\section*{How the residual $\rho_{xx}$ of the $\nu=6$ plateau responds to its buffer}

\subsection*{Question}

I take a model AlGaN/GaN channel on the $\nu=6$ plateau, over an oxygen-contaminated n-type buffer that conducts in parallel. The minimum of $\rho_{xx}$ then stays above zero. In which direction, and by what factor, does it move if I

(a) double the oxygen content,

(b) raise the buffer mobility, first twofold, then tenfold,

(c) go to the $\nu=4$ plateau by raising the field,

(d) replace the buffer electrons by holes?

Each change starts from the same reference state, and I predict before I calculate.

\subsection*{Premises and formula}

The filling $\nu$ counts spin-resolved Landau levels. The field has magnitude $B$ and points along $-z$, so electrons have $\sigma_{xy}>0$ in $\mathbf J=\sigma\mathbf E$. The channel is ideal: $\sigma_{xx}=0$ and $\sigma_{xy}=G=\nu e^2/h$. Both layers are homogeneous and isotropic and feel the same in-plane electric field, so their sheet currents add:
\begin{equation}
\sigma=\begin{pmatrix} s_{xx} & G+s_{xy}\\ -(G+s_{xy}) & s_{xx}\end{pmatrix}.
\end{equation}
Inverting this matrix gives
\begin{equation}
\rho_{xx}=\frac{s_{xx}}{D},\qquad |\rho_{xy}|=\frac{|G+s_{xy}|}{D},\qquad D=s_{xx}^2+(G+s_{xy})^2 .
\end{equation}
Since $s_{xx}>0$, the minimum cannot reach zero.

For the buffer I use a Drude layer with mobile sheet density $n_b$ and mobility $\mu$. With $\beta=\mu B$ and $s_0=en_b\mu$, its current obeys $J_x=s_0E_x+\beta J_y$ and $J_y=s_0E_y-\beta J_x$, hence
\begin{equation}
s_{xx}=\frac{s_0}{1+\beta^2},\qquad s_{xy}=\frac{s_0\beta}{1+\beta^2}.
\end{equation}
I sit at the plateau centre, where the channel density is $n=\nu eB/h$. Then $G=en/B$, and with $r=n_b/n$ I have $s_0=rG\beta$. Inserting this,
\begin{equation}
\rho_{xx}=\frac{h}{\nu e^2}\,\frac{r\beta}{1+(1+r)^2\beta^2}.
\end{equation}

My assumed parameters are $n=0.02$~nm$^{-2}$, $n_b=0.01$~nm$^{-2}$ and $\mu=200$~cm$^2$/(V\,s). They put the plateau centre at $B=13.8$~T and give $\beta=0.276$ and $r=0.500$. The reference value is $\rho_{xx}=506$~$\Omega$. All numbers below belong to this model.

\subsection*{(a) Twice the oxygen}

\textbf{Reasoning.} I let $n_b$ be proportional to the oxygen content and hold $\mu$, $n$ and $B$ fixed. Both buffer components double. The numerator of $\rho_{xx}$ doubles, but $D$ grows too, so the factor must be below 2. For the sign I compare the new denominator with twice the old one:
\begin{equation}
D_{\rm new}-2D=2\left(s_{xx}^2+s_{xy}^2\right)-G^2 .
\end{equation}
Here $(s_{xx}^2+s_{xy}^2)/G^2=0.0177$, so the difference is negative and $\rho_{xx}$ must rise.

\textbf{Calculation.} Replacing $r$ by $2r$ gives $910$~$\Omega$, a factor of $1.80$. The rise does not go on for ever. Setting $\partial\rho_{xx}/\partial r=0$ at fixed $\beta$ gives
\begin{equation}
r^*=\sqrt{1+1/\beta^2}=3.76.
\end{equation}
Past this ratio, more oxygen lowers $\rho_{xx}$.

\subsection*{(b) A more mobile buffer}

\textbf{Reasoning.} Now $n_b$ is fixed. For $\beta\to0$ the buffer carries no current. For $\beta\to\infty$ it has a Hall conductivity $rG$ but no $s_{xx}$. The residual resistivity vanishes at both ends, so it has a maximum between them. I expect a small step from the low-mobility side to raise it and a large step to overshoot the maximum and lower it.

\textbf{Calculation.} With $x=(1+r)\beta$ the dependence on mobility is $x/(1+x^2)$, which peaks at $x=1$, that is, at
\begin{equation}
\beta^*=\frac{1}{1+r}=\frac{n}{n+n_b}=0.667.
\end{equation}
Multiplying $\mu$ by $k$ changes $\rho_{xx}$ by the factor
\begin{equation}
\frac{k(1+x^2)}{1+k^2x^2},
\end{equation}
which for $k>1$ exceeds 1 if $k<1/x^2=5.85$. Doubling is below this limit and gives a factor of $1.39$. The tenfold step is above it and gives $0.647$.

The second case deserves a closer look: $s_{xx}$ itself has grown, by a factor of $1.25$, and yet $\rho_{xx}$ has fallen. The larger $s_{xy}$ has raised $D$ by a factor of $1.93$. A lower minimum is therefore no proof of a less conductive buffer.

The residual $\rho_{xx}$ climbs to a single maximum and then falls as the buffer becomes more mobile: the twofold step stops just short of the peak, while the tenfold step lands beyond it and below the reference level. The curve gives $\rho_{xx}$ against $\mu$ at the centre of the $\nu=6$ plateau, with $n=0.02$~nm$^{-2}$ and $n_b=0.01$~nm$^{-2}$ held fixed.

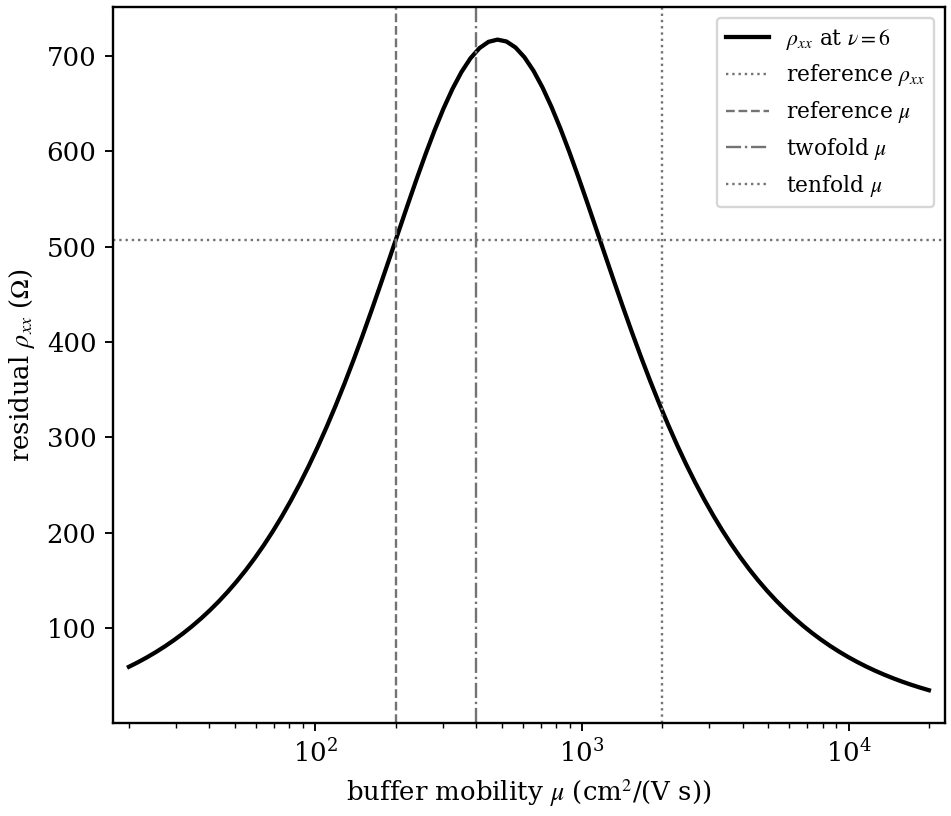

\subsection*{(c) From $\nu=6$ to $\nu=4$}

\textbf{Reasoning.} The densities and $\mu$ stay fixed, the $\nu=4$ plateau is taken as ideal too, and $B$ rises by $3/2$. The channel's $G$ falls by the same factor. If $s_{xx}$ and $D/G^2$ stayed constant, $\rho_{xx}$ would grow by $9/4$. But $s_{xx}$ falls with $\beta$, and
\begin{equation}
\frac{D}{G^2}=\frac{1+(1+r)^2\beta^2}{1+\beta^2}
\end{equation}
grows with it. I predict a rise by less than $9/4$.

\textbf{Calculation.} Both $h/(\nu e^2)$ and $\beta$ scale with $q=3/2$, so the factor is
\begin{equation}
\frac{q^2(1+x^2)}{1+q^2x^2}=1.90.
\end{equation}
It exceeds 1 for every $q>1$. Between plateau centres a higher field thus raises the residue at any buffer mobility, whereas a higher mobility can do either.

\subsection*{(d) Holes in place of electrons}

\textbf{Reasoning.} I keep $n_b$, $\mu$ and the common in-plane field. Then $s_{xx}$ is unchanged and $s_{xy}$ changes sign. The two Hall conductivities now oppose each other, $D$ shrinks, and $\rho_{xx}$ must rise.

\textbf{Calculation.} The sign change replaces $(1+r)^2$ by $(1-r)^2$ in the denominator of $\rho_{xx}$:
\begin{equation}
\frac{\rho_{xx}^{\rm holes}}{\rho_{xx}^{\rm electrons}}=\frac{1+(1+r)^2\beta^2}{1+(1-r)^2\beta^2}=1.15.
\end{equation}
For $r<1$ the Hall reading separates the two cases by the sign of its deviation. Relative to $h/(\nu e^2)$ it deviates by
\begin{equation}
\delta_{\rm electrons}=-\frac{r(1+r)\beta^2}{1+(1+r)^2\beta^2},\qquad
\delta_{\rm holes}=+\frac{r(1-r)\beta^2}{1+(1-r)^2\beta^2}.
\end{equation}
Electrons pull the plateau down by $4.87$\,\%, and holes push it up by $1.86$\,\%.

\subsection*{Summary of the responses}

\begin{tabular}{lcc}
State & $\rho_{xx}$ ($\Omega$) & Factor\\
\hline
Reference, $\nu=6$ & 506 & 1\\
(a) oxygen doubled & 910 & 1.80\\
(b) mobility doubled & 704 & 1.39\\
(b) mobility tenfold & 328 & 0.647\\
(c) plateau $\nu=4$ & 964 & 1.90\\
(d) holes in the buffer & 582 & 1.15\\
\end{tabular}

\medskip
The tenfold mobility is the one change in this list that lowers the minimum.